# Appendix: Conversion between Raoultian, Henrian, 1 mass percent and molal reference states

**Conventions.** A binary liquid consists of solvent 1 and solute 2 at fixed temperature $T$ and pressure $p$. Amounts are $n_1,n_2$, molar masses are $M_1,M_2$, and $x=n_2/(n_1+n_2)$ is the mole fraction of solute. The number $w$ is the mass of solute in percent of the total mass, so a solution with 1 mass percent has $w=1$. The molality is $b=n_2/(n_1M_1)$, with the unit value $b^\circ=1$ mol/kg. The chemical potential of the solute is the partial molar Gibbs energy

$$\mu=\left(\frac{\partial G}{\partial n_2}\right)_{T,p,n_1}.$$

Pure liquid solute at the same $T$ and $p$ has the chemical potential $\mu^*$. The Raoultian activity $a_R$ and activity coefficient $\gamma$ are defined by

$$\mu=\mu^*+RT\ln a_R,\qquad a_R=\gamma x .$$

Henry's law is taken as a premise in this form: $\gamma$ tends to a finite positive limit $\gamma^\infty$ as $x\to0$. Logarithms are natural.

## Problem 1. What a change of reference state does

A second reference state $s$ has the chemical potential $\mu_s^\circ$, which depends on $T$ and $p$ but not on composition. The activity $a_s$ is defined by $\mu=\mu_s^\circ+RT\ln a_s$. Show that $a_R/a_s$ is independent of composition, and relate it to the Gibbs energy of transfer from the pure liquid to state $s$.

**Solution.** The chemical potential of the solute in a given solution does not depend on the reference state chosen to express it. Equating its two expressions gives

$$\mu^*+RT\ln a_R=\mu_s^\circ+RT\ln a_s .$$

Hence the Gibbs energy of transfer per mole of solute is

$$\Delta G_s\equiv\mu_s^\circ-\mu^*=RT\ln\frac{a_R}{a_s}.$$

The left side is independent of composition, and so is the ratio $K_s\equiv a_R/a_s$. Therefore

$$a_s=\frac{a_R}{K_s},\qquad \Delta G_s=RT\ln K_s .$$

One limiting composition is enough to determine $K_s$.

## Problem 2. From Raoult to Henry

The Henrian activity $a_H$ on the mole fraction scale is normalised by $a_H/x\to1$ as $x\to0$. Find $K_H$ and $\Delta G_H$.

**Solution.** By Problem 1, $K_H=a_R/a_H$ at every composition. Dividing numerator and denominator by $x$ and taking the dilute limit gives

$$K_H=\lim_{x\to0}\frac{a_R/x}{a_H/x}=\frac{\gamma^\infty}{1}=\gamma^\infty .$$

Thus

$$a_H=\frac{a_R}{\gamma^\infty},\qquad \Delta G_H=RT\ln\gamma^\infty .$$

The reference state has $a_H=1$. It is the hypothetical pure solute obtained by extending the dilute-limit line $a_R=\gamma^\infty x$ to $x=1$.

## Problem 3. Mole fraction from mass percent and from molality

Express $x$ through $w$ and through $b$, and find the initial slopes.

**Solution.** A mass $m$ of solution contains

$$n_2=\frac{w\,m}{100M_2},\qquad n_1=\frac{(100-w)\,m}{100M_1}.$$

The mass $m$ cancels in the mole fraction:

$$x=\frac{w/M_2}{w/M_2+(100-w)/M_1}=\frac{wM_1}{100M_2+w(M_1-M_2)} .$$

For the molality, $n_2=n_1M_1b$ gives

$$x=\frac{M_1b}{1+M_1b}.$$

The dilute limits are

$$\lim_{w\to0}\frac{x}{w}=\frac{M_1}{100M_2},\qquad \lim_{b\to0}\frac{x}{b/b^\circ}=M_1b^\circ .$$

Both limits are dimensionless.

## Problem 4. The 1 mass percent and molal reference states

The activities $a_\%$ and $a_b$ are normalised by $a_\%/w\to1$ and $a_b/(b/b^\circ)\to1$ at infinite dilution. Find both conversion factors and both Gibbs energies of transfer from the pure liquid.

**Solution.** Let $c_s$ stand for $w$ or $b/b^\circ$, and let $\kappa_s=\lim x/c_s$ be the slope from Problem 3. Since $a_s/c_s\to1$,

$$K_s=\lim\frac{a_R}{a_s}=\lim\frac{\gamma x}{c_s}=\gamma^\infty\kappa_s .$$

Inserting the two slopes gives

$$a_\%=\frac{100M_2}{\gamma^\infty M_1}\,a_R,\qquad \Delta G_\%=RT\ln\frac{\gamma^\infty M_1}{100M_2},$$

$$a_b=\frac{a_R}{\gamma^\infty M_1b^\circ},\qquad \Delta G_b=RT\ln\left(\gamma^\infty M_1b^\circ\right).$$

The mole fraction scale of Problem 2 is the case $c_H=x$, $\kappa_H=1$.

Subtracting the two transfer energies leaves

$$\Delta G_b-\Delta G_\%=RT\ln\left(100M_2b^\circ\right).$$

The solvent's molar mass and $\gamma^\infty$ have cancelled, so the step from the 1 mass percent state to the molal state depends on the solute's molar mass and on temperature.

## Problem 5. Activity coefficients at finite concentration

Define $f_\%=a_\%/w$ and $f_b=a_b/(b/b^\circ)$. Express both through $\gamma/\gamma^\infty$, and decide whether a real solution with $w=1$ is the 1 mass percent reference state.

**Solution.** From Problem 4, $f_s=\gamma x/(\gamma^\infty\kappa_sc_s)$. The relations of Problem 3 then give

$$f_\%=\frac{\gamma}{\gamma^\infty}\,\frac{1}{1+\dfrac{w}{100}\left(\dfrac{M_1}{M_2}-1\right)},$$

$$f_b=\frac{\gamma}{\gamma^\infty}\,\frac{1}{1+M_1b}=\frac{\gamma}{\gamma^\infty}(1-x).$$

The reference state has $a_\%=1$. A real solution with $w=1$ has $a_\%=f_\%(1)$, and its chemical potential differs from that of the reference state by

$$\mu(w=1)-\mu_\%^\circ=RT\ln f_\%(1).$$

The two coincide in chemical potential if and only if $f_\%(1)=1$. The reference state is therefore a hypothetical solution with $w=1$ and $f_\%=1$. Even if $\gamma=\gamma^\infty$ holds up to $w=1$, the real solution has $f_\%(1)\neq1$ whenever $M_1\neq M_2$.

## Problem 6. A solution model with a known limit

A regular solution has the Gibbs energy

$$G=n_1\mu_1^*+n_2\mu^*+RT\left[n_1\ln\frac{n_1}{n_1+n_2}+n_2\ln\frac{n_2}{n_1+n_2}\right]+\Omega\,\frac{n_1n_2}{n_1+n_2},$$

where $\mu_1^*$ belongs to the pure liquid solvent and $\Omega$ is independent of composition. Find $\gamma$, $\gamma^\infty$ and the initial slope of $\ln f_\%$ against $w$.

**Solution.** The derivatives of the two logarithms contribute $-n_1/(n_1+n_2)$ and $1-n_2/(n_1+n_2)$, whose sum is zero. The derivative of the last term is $\Omega n_1^2/(n_1+n_2)^2$. Hence

$$\mu=\mu^*+RT\ln x+\Omega(1-x)^2 .$$

Comparison with $a_R=\gamma x$ gives

$$\ln\gamma=\frac{\Omega}{RT}(1-x)^2,\qquad \ln\gamma^\infty=\frac{\Omega}{RT}.$$

With Problem 5,

$$\ln f_\%=\ln\gamma^\infty\left[(1-x)^2-1\right]-\ln\left[1+\frac{w}{100}\left(\frac{M_1}{M_2}-1\right)\right].$$

At $w=0$ the first bracket has the slope $-2M_1/(100M_2)$. Therefore

$$\left.\frac{d\ln f_\%}{dw}\right|_{w=0}=-\frac{2M_1}{100M_2}\ln\gamma^\infty-\frac{1}{100}\left(\frac{M_1}{M_2}-1\right).$$

The first term comes from the interaction, the second from the change of composition variable.

## Problem 7. Enthalpy and entropy of transfer

At fixed pressure, find how the choice among the Henrian, 1 mass percent and molal states affects the enthalpy and entropy of transfer from the pure liquid.

**Solution.** Problem 4 gives $\Delta G_s=RT(\ln\gamma^\infty+\ln\kappa_s)$, where $\kappa_s$ does not depend on temperature. The Gibbs–Helmholtz relation yields

$$\Delta H_s=-T^2\frac{\partial(\Delta G_s/T)}{\partial T}=-RT^2\frac{\partial\ln\gamma^\infty}{\partial T}.$$

The factor $\kappa_s$ has dropped out, so the three states share one enthalpy of transfer. The entropy is

$$\Delta S_s=-\frac{\partial\Delta G_s}{\partial T}=-R\ln\gamma^\infty-RT\frac{\partial\ln\gamma^\infty}{\partial T}-R\ln\kappa_s .$$

The choice of concentration scale enters through the last term. For a regular solution with temperature-independent $\Omega$, the first two terms cancel, leaving $\Delta H_s=\Omega$ and $\Delta S_s=-R\ln\kappa_s$.

## Problem 8. Silicon in liquid iron

Silicon is dissolved in liquid iron at 1873 K. The atomic masses are 55.845 amu for Fe and 28.085 amu for Si. The melt is modelled as a regular solution with an assumed $\gamma^\infty$ of 0.001, referred to pure liquid silicon. Find the three transfer energies. Then express the activity of silicon in a melt with 2 mass percent Si on all four scales, and confirm that they give one chemical potential.

**Solution.** The molar masses are 55.845 g/mol for Fe and 28.085 g/mol for Si. The slopes of Problem 3 are $\kappa_\%$ = 0.0199 and $\kappa_b$ = 0.0558.

The melt has the mole fraction $x$ = 0.0390 and the molality $b$ = 0.727 mol/kg. Problem 6 gives $\gamma$ = 0.00170, and Problem 5 gives $f_\%$ = 1.66 and $f_b$ = 1.63. In the table, energies are in kJ per mole of Si, and the last column is the sum $\Delta G_s+RT\ln a_s=\mu-\mu^*$.

| Reference state | $K_s$ | $\Delta G_s$ | $a_s$ | $RT\ln a_s$ | $\mu-\mu^*$ |
|---|---|---|---|---|---|
| Pure liquid Si | 1 | 0 | 6.61 × 10⁻⁵ | -149.9 | -149.9 |
| Henrian, mole fraction | 0.001 | -107.6 | 0.0661 | -42.3 | -149.9 |
| 1 mass percent | 1.99 × 10⁻⁵ | -168.6 | 3.33 | 18.7 | -149.9 |
| Molal | 5.58 × 10⁻⁵ | -152.5 | 1.18 | 2.6 | -149.9 |

The activities differ, while the chemical potential is the same in every row. The 1 mass percent state has the lowest reference chemical potential of the four. The molal state lies 16.1 kJ/mol above it, which equals $RT\ln(100M_2b^\circ)$.

If $\Omega$ is also taken as independent of temperature, Problem 7 gives the model an enthalpy of transfer of -107.6 kJ/mol for all three dilute-solution reference states. The entropy of transfer to the 1 mass percent state is then 32.6 J/(mol K).

## Problem 9. The reference state and the real 1 mass percent melt

For the model melt of Problem 8, find the chemical potential of silicon at $w=1$ relative to the 1 mass percent reference state. Which real composition has the chemical potential of that reference state?

**Solution.** The initial slope of $\ln f_\%$ from Problem 6 is 0.265. It is positive, so $f_\%$ rises above 1 on leaving infinite dilution. At $w=1$ the full expression gives $f_\%$ = 1.30. By Problem 5, the real melt lies 4.04 kJ/mol above the reference state.

Equality of chemical potential requires $wf_\%(w)=1$. In this model $\ln\gamma^\infty<0$, so

$$\frac{d\ln a_R}{dx}=\frac1x-2(1-x)\ln\gamma^\infty>0\qquad(0<x<1).$$

Since $x$ rises with $w$ and $a_\%$ is proportional to $a_R$, there is at most one solution. It lies at $w$ = 0.810, below 1. A real melt of this composition has $a_\%=1$, while the reference state itself remains the hypothetical solution with $w=1$ and $f_\%=1$.

Compared with the dilute-limit line $a_\%=w$, the activity $a_\%$ of silicon in the model melt rises more steeply with $w$, here at 1873 K and $\gamma^\infty$ = 0.001. The melt therefore reaches $a_\%=1$ already at $w$ = 0.810, whereas the line reaches it at $w=1$, the hypothetical reference state.

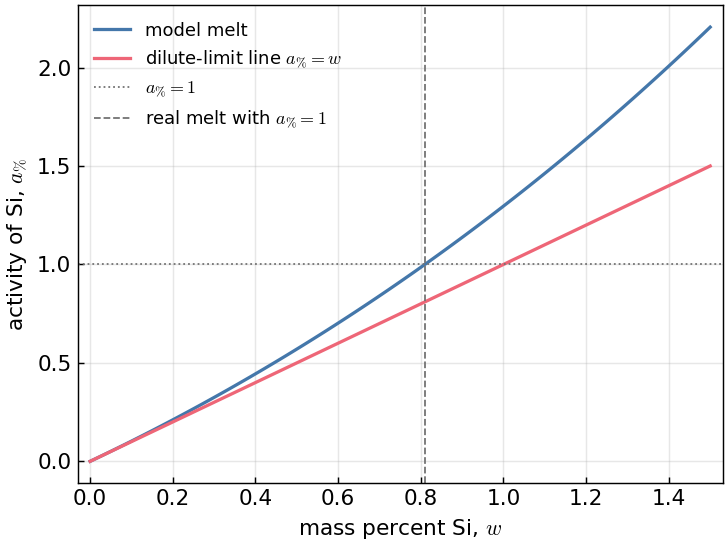

